# Hydroxide order of electroless copper deposition from the methylene glycolate equilibrium

## Statement

Let formaldehyde be oxidised through the methylene glycolate anion, formed with equilibrium constant $K$, and let $b_a$ and $b_c$ be the Tafel slopes of formaldehyde oxidation and copper reduction. For plating rate $r$ and hydroxide concentration $h$, define

$$n=\frac{d\ln r}{d\ln h},\qquad \theta=\frac{b_a}{b_a+b_c}.$$

If copper reduction at fixed potential does not depend on hydroxide, the order $n$ equals

$$n_0=\frac{\theta}{1+Kh},\tag{1}$$

which falls from $\theta$ towards zero in strong alkali. If the copper complex binds one hydroxide ion with constant $\beta$ and thereby ceases to be reducible, the order is

$$n=\frac{\theta}{1+Kh}-(1-\theta)\,\frac{\beta h}{1+\beta h}.\tag{2}$$

The rate then passes through a single maximum, and the order tends to $-(1-\theta)$ in strong alkali.

## Premises

1. The temperature is fixed and activities equal concentrations. Concentrations are divided by 1 mol/L, so $h$, $K$ and $\beta$ are pure numbers and $\mathrm{pH}=\mathrm{p}K_w+\log_{10}h$.
2. Formaldehyde, of fixed total concentration $C_F$, is fully hydrated and obeys $\mathrm{CH_2(OH)_2+OH^-\rightleftharpoons CH_2(OH)O^-+H_2O}$. The glycolate fraction is $f=Kh/(1+Kh)$. The anion is oxidised and the neutral glycol is not.
3. Copper(II), of fixed total concentration $C_{Cu}$, is fully bound to a ligand L and obeys $\mathrm{CuL+OH^-\rightleftharpoons CuL(OH)}$, with the charges of the complexes omitted. The hydroxo fraction is $x=\beta h/(1+\beta h)$. CuL is reduced and CuL(OH) is not.
4. Each half-reaction is first order in its reactive species and follows a Tafel law. The slopes $b_a$ and $b_c$ are positive and quoted per decade of current. They and the rate constants $k_a$ and $k_c$ are independent of $h$. The potential $E$ is measured against a reference that does not shift with pH.
5. Surface concentrations equal the bulk equilibrium values. The two half-reactions share one area and carry all the current. At the mixed potential $E_m$ their current densities, taken as magnitudes, have a common value $j$, and $r\propto j$.

The model bath has the assumed parameters $b_a$ = 180 mV, $b_c$ = 120 mV, $K$ = 10, $\beta$ = 30 and $\mathrm{p}K_w$ = 14, and it operates at pH 12.5. All readings below are made-up data generated from this model, and all numerical results are the model's.

## A wrong attempt

**This attempt is wrong: it compares theory with data while ignoring the pH dependence of copper complexation.**

The Tafel slopes are known, and the order read at pH 12.5, where $h$ = 0.0316, is $n$ = 0.261. The aim is to find $K$ and to predict the rate at pH 13.5.

The anodic current density is proportional to the glycolate concentration:

$$j_a=k_aC_F\,f\,10^{E/b_a}.\tag{W1}$$

The total copper concentration is the same at every pH, so the attempt writes

$$j_c=k_cC_{Cu}\,10^{-E/b_c}.\tag{W2}$$

At the mixed potential $j=j_a^{\theta}j_c^{1-\theta}$. The potential cancels from this product because $\theta/b_a=(1-\theta)/b_c$, which leaves

$$r\propto\left(\frac{Kh}{1+Kh}\right)^{\theta},\qquad n=\frac{\theta}{1+Kh}.\tag{W3}$$

With $\theta$ = 0.600, solving for the constant gives the apparent value

$$K_{\mathrm{app}}=\frac1h\left(\frac{\theta}{n}-1\right).\tag{W4}$$

**Wrong answer:** the glycolate constant is 41.0, the glycolate fraction is 0.565, and raising the pH to 13.5 multiplies the rate by 1.35.

## The symptom

An equilibrium constant at fixed temperature must come out the same at every pH. Repeating (W4) on further readings gives the last column of the table. Rates are relative to the rate at pH 12.5.

| pH | Rate predicted by the attempt | Rate read | Order read | $K_{\mathrm{app}}$ |
|---|---|---|---|---|
| 12.0 | 0.672 | 0.656 | 0.453 | 32.4 |
| 12.5 | 1 | 1 | 0.261 | 41.0 |
| 12.8 | 1.16 | 1.14 | 0.106 | 73.7 |
| 13.5 | 1.35 | 1.02 | −0.218 | −11.9 |

The supposed constant first grows and then turns negative. No positive $K$ can reproduce the last row, because (W3) requires $0<n<\theta$, whereas the order read there is negative.

The mixed potential exposes the fault at the operating pH itself. Define its shift per pH unit as $s=dE_m/d\log_{10}h$. If (W2) held, a change of pH would move the bath along one fixed cathodic Tafel line, so that $s=-b_cn$. This gives −31.3 mV per pH unit, but the reading at pH 12.5 is −89.8 mV per pH unit.

## The faulty line

The faulty line is (W2). The total copper concentration is fixed, but the concentration of the reducible complex is

$$[\mathrm{CuL}]=C_{Cu}(1-x)=\frac{C_{Cu}}{1+\beta h},$$

which falls as the pH rises. Line (W1) is correct, and (W3) and (W4) follow from (W1) and (W2). They are valid for $\beta=0$, a condition that this bath does not meet.

## Mended derivation

Write the two current densities as

$$j_a=A\,10^{E/b_a},\qquad j_c=B\,10^{-E/b_c},$$

with $A=k_aC_Ff$ and $B=k_cC_{Cu}(1-x)$. Setting them equal gives

$$E_m=\frac{b_ab_c}{b_a+b_c}\log_{10}\frac BA,\qquad j=A^{\theta}B^{1-\theta},$$

and hence

$$r\propto\left(\frac{Kh}{1+Kh}\right)^{\theta}(1+\beta h)^{-(1-\theta)}.\tag{3}$$

The hydroxide orders of the half-reactions at fixed potential are

$$\frac{d\ln A}{d\ln h}=\frac1{1+Kh}=1-f,\qquad \frac{d\ln B}{d\ln h}=-x.$$

Differentiating $\ln j$ and $E_m$ therefore yields

$$n=\theta(1-f)-(1-\theta)x,\qquad s=-\frac{b_ab_c}{b_a+b_c}\,(1-f+x).\tag{4}$$

The first of these is (2), and for $\beta=0$ it reduces to (1).

**The maximum.** For $\beta>0$, both $f$ and $x$ rise from 0 to 1 with $h$, so $n$ runs from $\theta$ to $-(1-\theta)$. The fall is monotonic, since

$$\frac{dn}{d\ln h}=-\theta f(1-f)-(1-\theta)x(1-x)<0.$$

The order thus has one zero, at which the rate is greatest. Clearing the denominators in (2) gives $(1-\theta)K\beta h^2-(2\theta-1)\beta h-\theta=0$, with the positive root

$$h_*=\frac{(2\theta-1)\beta+\sqrt{(2\theta-1)^2\beta^2+4\theta(1-\theta)K\beta}}{2(1-\theta)K\beta}.$$

In the model bath the maximum lies at pH 13.0, between the last two rows of the table.

The fall of the order (2) through zero at the rate maximum is plotted against pH for $\theta$ = 0.600, $K$ = 10 and $\beta$ = 30, together with the four readings. Equation (1) with the same $K$ lies above this curve at every pH, and with the attempt's $K_{\mathrm{app}}$ = 41.0 it meets the reading at pH 12.5 but misses the other three. With either constant, (1) stays positive and so gives no maximum in the rate.

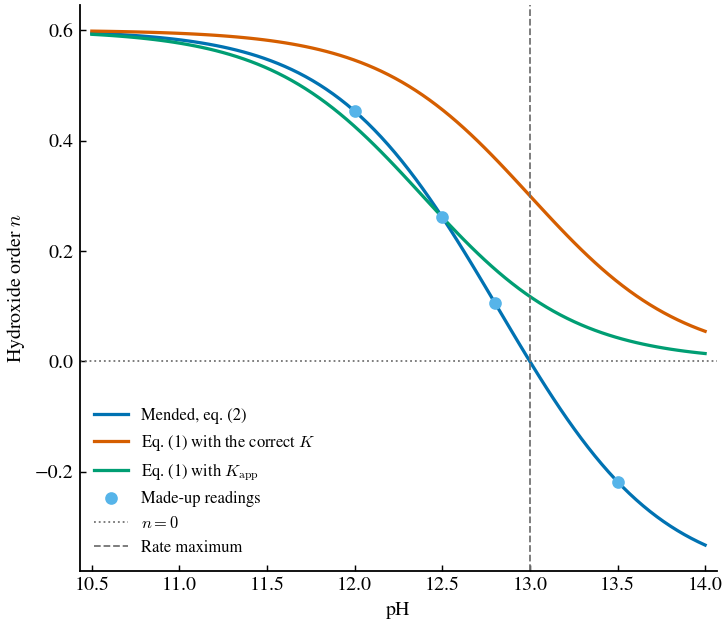

**The correct comparison with data.** The two relations (4) can be solved for the two fractions:

$$1-f=n-\frac{s}{b_a},\qquad x=-n-\frac{s}{b_c}.\tag{5}$$

The readings of $n$ and $s$ at pH 12.5 give $f$ = 0.240 and $x$ = 0.487. Then $K=f/[(1-f)h]$ = 10 and $\beta=x/[(1-x)h]$ = 30, which recovers the assumed constants. The first relation in (5) also follows directly from differentiating $\log_{10}j=\log_{10}A+E_m/b_a$, so it determines $K$ whatever the dependence of $B$ on hydroxide.

## Size of the error

With the correct $K$, equation (1) overstates the order by $n_0-n=(1-\theta)x$, which is 0.195 at pH 12.5.

When (1) is instead fitted to the order read, it returns the glycolate fraction

$$f_{\mathrm{app}}=1-\frac n\theta=f+\frac{b_c}{b_a}\,x.$$

The attempt thus counts the loss of reducible copper as additional ionisation of formaldehyde. Since $K_{\mathrm{app}}h=f_{\mathrm{app}}/(1-f_{\mathrm{app}})$ and $Kh=f/(1-f)$, the two errors multiply in the constant:

$$\frac{K_{\mathrm{app}}}{K}=\frac{f_{\mathrm{app}}}{f}\cdot\frac{n_0}{n}.$$

| Quantity for the bath at pH 12.5 | Complexation ignored | Mended | Ratio |
|---|---|---|---|
| Order predicted from the correct $K$ | 0.456 | 0.261 | 1.75 |
| Glycolate fraction inferred | 0.565 | 0.240 | 2.35 |
| Constant $K$ inferred | 41.0 | 10 | 4.10 |
| Factor in rate on going to pH 13.5 | 1.35 | 1.02 | 1.32 |

Taking the readings in weaker alkali does not remove the error in $K$. As $h\to0$ the error in the order vanishes, but $f\simeq Kh$ and $x\simeq\beta h$ vanish at the same rate, so

$$K_{\mathrm{app}}\to K+\frac{b_c}{b_a}\,\beta.$$

In the model bath this limit is 3 times the correct constant, against 4.10 times at pH 12.5.